\section*{Office hours: the output wave of a driver amplifier in weak compression}

\subsection*{Problem}

\textbf{Lecturer.} A model SiGe driver amplifier runs at $f_0=10$ GHz, with its input at port 1 and its output at port 2. Phasors are peak values, a voltage is $\mathrm{Re}(V e^{j\omega t})$ with $\omega=2\pi f_0$, and the port current $I_k$ counts into the device. The incident and outgoing waves at port $k$ are
\begin{equation}
A_k=\frac{V_k+Z_0I_k}{2},\qquad B_k=\frac{V_k-Z_0I_k}{2},\qquad Z_0=50\ \Omega .
\end{equation}
The large input tone is $A_1=|A_1|P$ with $P=e^{j\theta}$, $|A_1|=100$ mV and $\theta=25^\circ$. For small $A_1$ and $A_2=0$ the gain is $g_0=|B_2/A_1|=5.3$. A second source, locked to the first, sends a small wave $A_2=re^{j\varphi}$ of the same frequency into the output, with $r=40$ mV. Three readings of $B_2$ are given:

\begin{center}
\begin{tabular}{lcc}
$A_2$ & $\mathrm{Re}\,B_2$ (mV) & $\mathrm{Im}\,B_2$ (mV)\\ \hline
off & 383.0 & 321.4\\
$r$ (phase 0) & 391.5 & 317.6\\
$jr$ (phase $\pi/2$) & 394.7 & 331.3
\end{tabular}
\end{center}

Treat $B_2$ to first order in $A_2$.

(a) Derive the form of $B_2$, extract its constants and find the gain compression.

(b) Describe the curve that $B_2$ traces as $\varphi$ runs through a full turn at fixed $r$.

(c) Predict $B_2$ for $\theta'=65^\circ$ and $\varphi'=100^\circ$, with $|A_1|$ and $r$ unchanged.

\subsection*{Solution}

\textbf{Student.} For (a) I would write $B_2=S_{21}A_1+S_{22}A_2$ and fit two constants. The compression is supposed to be weak.

\textbf{Lecturer.} Try that on the table. Subtract the first reading from the other two:
\begin{equation}
D_0=(8.5-j\,3.8)\ \mathrm{mV},\qquad
D_q=(11.7+j\,9.9)\ \mathrm{mV}.
\label{changes}
\end{equation}
Your formula makes $D_0/r$ and $D_q/(jr)$ the same number, $S_{22}$. Their magnitudes are 0.233 and 0.383. The formula fails.

\textbf{Student.} Then $B_2$ could be any function of two complex numbers. What is left to hold on to?

\textbf{Lecturer.} The device has no clock. Here are the premises. Bias and temperature are fixed, the incident waves at all harmonics of $f_0$ are zero, and each pair $(A_1,A_2)$ leads to one steady state with the period of the drive. Then $B_2=F(A_1,A_2)$. Delay both incident waves by $t_0$. Time invariance says that the outgoing wave is delayed by $t_0$ as well. A delay multiplies each phasor at $f_0$ by $e^{j\chi}$ with $\chi=-\omega t_0$, so for every real $\chi$
\begin{equation}
F(A_1e^{j\chi},A_2e^{j\chi})=e^{j\chi}F(A_1,A_2).
\label{shift}
\end{equation}

\textbf{Student.} I object. If I turn the phase of $A_1$ and leave $A_2$ alone, the output need not simply turn along.

\textbf{Lecturer.} It need not, and (\ref{shift}) does not say so. It covers a common turn of both waves. Turning $A_1$ alone changes the relative phase, and the relative phase is what the relation leaves free. To see this, set $\chi=-\theta$:
\begin{equation}
B_2=P\,F\!\left(|A_1|,z\right),\qquad z=A_2/P .
\label{frame}
\end{equation}
The variable $z$ is the small wave as seen in a frame where the large tone has phase zero.

\textbf{Student.} Good. Now linearise in $z$: a constant plus a coefficient times $z$. That gives back my $S_{22}$.

\textbf{Lecturer.} One coefficient would require $F$ to be differentiable in the complex sense, and no premise provides that. Assume that $F$ is differentiable in the real and imaginary parts of $z=x+jy$ at $z=0$. To first order,
\begin{equation}
F(|A_1|,z)=X_F+ux+vy,
\end{equation}
with two complex coefficients $u$ and $v$. Insert $x=(z+z^*)/2$ and $y=(z-z^*)/(2j)$:
\begin{equation}
F(|A_1|,z)=X_F+X_Sz+X_Tz^*,\qquad X_S=\frac{u-jv}{2},\quad X_T=\frac{u+jv}{2}.
\end{equation}
Multiply by $P$ as (\ref{frame}) asks. Since $PP^*=1$, we have $Pz=A_2$ and $Pz^*=P^2A_2^*$. Therefore
\begin{equation}
B_2=X_FP+X_SA_2+X_TP^2A_2^* .
\label{xpar}
\end{equation}
The three constants depend on $|A_1|$, frequency and bias, and not on $\theta$. $X_F$ is a voltage, while $X_S$ and $X_T$ are dimensionless.

\textbf{Student.} You have shown that a conjugate term is allowed. Does a device ever produce one?

\textbf{Lecturer.} Take a memoryless device whose output contains $x^3$, with a dimensionless input $x(t)=\mathrm{Re}(Ue^{j\omega t})$ and $U=P+a$, where $a$ is small. Because $\cos^3\alpha=(3\cos\alpha+\cos3\alpha)/4$, the cube has the phasor $\frac34|U|^2U=\frac34U^2U^*$ at the fundamental. Its part linear in $a$ and $a^*$ is
\begin{equation}
\frac34\left(2PP^*a+P^2a^*\right)=\frac34\left(2a+P^2a^*\right).
\end{equation}
The conjugate appears, and it carries the factor $P^2$ of (\ref{xpar}). For a linear device $F=S_{21}A_1+S_{22}A_2$, which gives $X_T=0$ and your formula.

\textbf{Student.} Fine. Extract the constants.

\textbf{Lecturer.} With $A_2=0$ the first reading is $X_FP$. Dividing by $P$ gives $X_F$ a magnitude of 500 mV and a phase of $15.0^\circ$. The gain in the presence of the large tone is $|X_F|/|A_1|=5.00$, so the compression is
\begin{equation}
20\log_{10}\frac{g_0|A_1|}{|X_F|}=0.506\ \mathrm{dB}.
\end{equation}
For the other two constants write $T=X_TP^2$. Equation (\ref{xpar}) with $A_2=r$ and $A_2=jr$ gives
\begin{equation}
D_0=r(X_S+T),\qquad D_q=jr(X_S-T),
\end{equation}
and hence
\begin{equation}
X_S=\frac{D_0-jD_q}{2r},\qquad X_T=\frac{D_0+jD_q}{2r}\,P^{-2}.
\label{extract}
\end{equation}
The millivolts of (\ref{changes}) cancel against $2r=80$ mV. The results are
\begin{equation}
|X_S|=0.301,\quad \arg X_S=-40.1^\circ,\qquad
|X_T|=0.100,\quad \arg X_T=50.0^\circ .
\end{equation}

\textbf{Student.} Three complex readings, three complex constants. That fit cannot fail, so it proves nothing about your form.

\textbf{Lecturer.} Correct. The form rests on the premises, and these readings fix its constants.

\textbf{Student.} On to (b). The small wave moves on a circle. Why should $B_2$ not do the same?

\textbf{Lecturer.} Because $A_2$ and $A_2^*$ turn in opposite senses. Let $\sigma=\arg X_S$ and $\tau=\arg T=\arg X_T+2\theta$. The departure from the centre $X_FP$ is
\begin{equation}
E=r\left(|X_S|e^{j(\sigma+\varphi)}+|X_T|e^{j(\tau-\varphi)}\right).
\end{equation}
Take out the mean phase $\psi=(\sigma+\tau)/2$ and set $\beta=\varphi+(\sigma-\tau)/2$:
\begin{equation}
E=re^{j\psi}\left[(|X_S|+|X_T|)\cos\beta+j(|X_S|-|X_T|)\sin\beta\right].
\label{ellipse}
\end{equation}
The bracket traces an ellipse with its axes along the real and imaginary directions, and $e^{j\psi}$ tilts it by $\psi$. The semi-axes are
\begin{equation}
r(|X_S|+|X_T|)=16.0\ \mathrm{mV},\qquad
r\bigl||X_S|-|X_T|\bigr|=8.02\ \mathrm{mV}.
\end{equation}
The major axis points along $\psi=30.0^\circ$ in the plane of $B_2$. One of its ends is reached at $\beta=0$, that is at $\varphi=(\tau-\sigma)/2=70.1^\circ$, and the other half a turn later. If $X_T$ were zero, the curve would be a circle of radius $r|X_S|$. If $|X_S|$ and $|X_T|$ were equal and nonzero, it would collapse to a line segment.

The departure $|E|$ of $B_2$ from its centre is plotted against the phase $\varphi$ of the small wave, with $r=40$ mV, $|A_1|=100$ mV and $\theta=25^\circ$ held fixed. It reaches the major semi-axis twice in a full turn and falls to the minor one in between, whereas the circle for $X_T=0$ would keep it at $r|X_S|$.

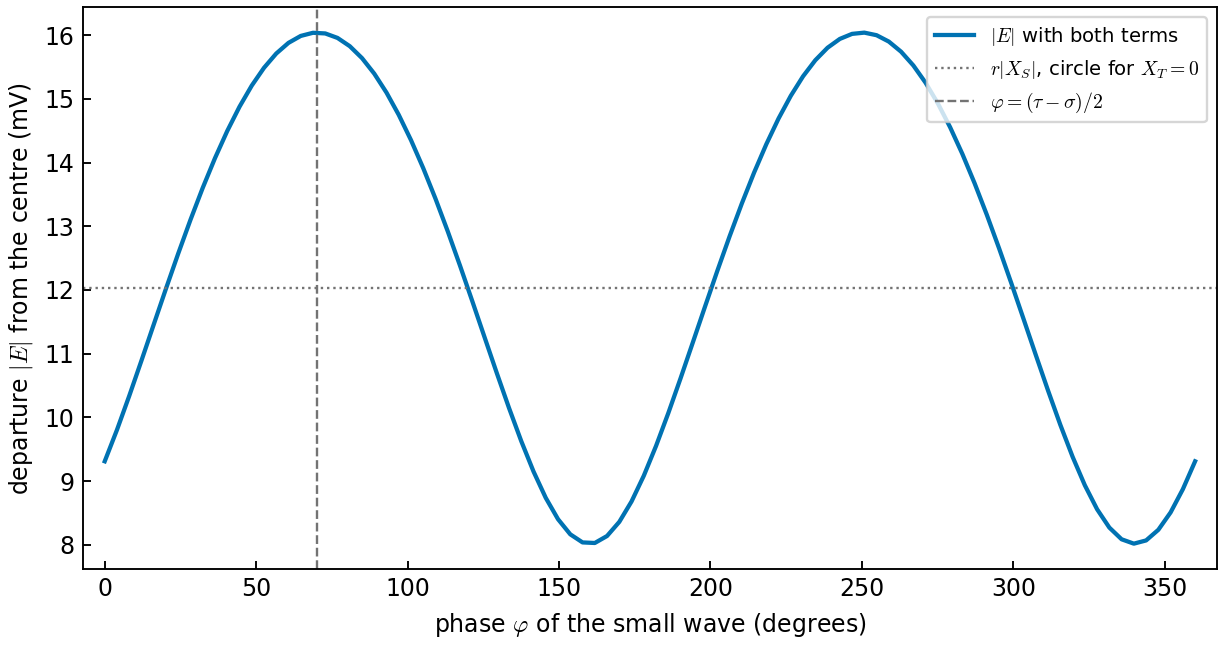

\textbf{Student.} So at one of those two phases the output wave is largest.

\textbf{Lecturer.} The departure is largest there, which is a different statement. Let $C=X_FP$ be the centre and let a prime on $E$ denote the derivative with respect to $\varphi$. At the end of the major axis $|E|$ is stationary, so $\mathrm{Re}(E^*E')=0$ and
\begin{equation}
\frac{d|B_2|^2}{d\varphi}=2\,\mathrm{Re}\left[(C+E)^*E'\right]=2\,\mathrm{Re}(C^*E').
\end{equation}
There $E'$ is nonzero and perpendicular to the major axis, so this derivative vanishes if $C$ lies along that axis. The phase of $C$ is $40.0^\circ$ and that of the axis is $30.0^\circ$. The derivative is not zero, and the largest $|B_2|$ occurs at another phase.

\textbf{Student.} For (c) I keep $X_S$ and the number $T$ that I already have, and turn $X_FP$ to the new input phase.

\textbf{Lecturer.} That freezes $P^2$ at its old value. With $P'=e^{j\theta'}$ and $A_2'=re^{j\varphi'}$, equation (\ref{xpar}) gives
\begin{equation}
B_2'=X_FP'+X_SA_2'+X_TP'^2A_2'^*
=(93.5+j\,507)\ \mathrm{mV}.
\label{predict}
\end{equation}
Your version misses this by
\begin{equation}
r|X_T|\,|P'^2-P^2|=2r|X_T|\,|\sin(\theta'-\theta)|=5.16\ \mathrm{mV}.
\end{equation}

\textbf{Student.} You used your own formula to convict mine. Can you get the number without $X_S$ and $X_T$?

\textbf{Lecturer.} Yes, from the readings, time invariance and linearity in the real and imaginary parts of $A_2$. Let $\Delta=\theta'-\theta=40^\circ$. Delay both incident waves by
\begin{equation}
t_0=\frac{\Delta}{2\pi f_0}=11.1\ \mathrm{ps},
\end{equation}
with $\Delta$ in radians. The large tone is back at $\theta$, where the table was taken, and the small wave has the phase $\gamma=\varphi'-\Delta=60^\circ$. Its real part is $r\cos\gamma$ and its imaginary part $r\sin\gamma$, so the changes $D_0$ and $D_q$ add with these weights. Undo the delay by turning the result forward:
\begin{equation}
B_2'=e^{j\Delta}\left(X_FP+D_0\cos\gamma+D_q\sin\gamma\right)
=(93.5+j\,507)\ \mathrm{mV}.
\end{equation}
This agrees with (\ref{predict}). The frozen $T$ breaks the agreement because it ties the response to the old time origin.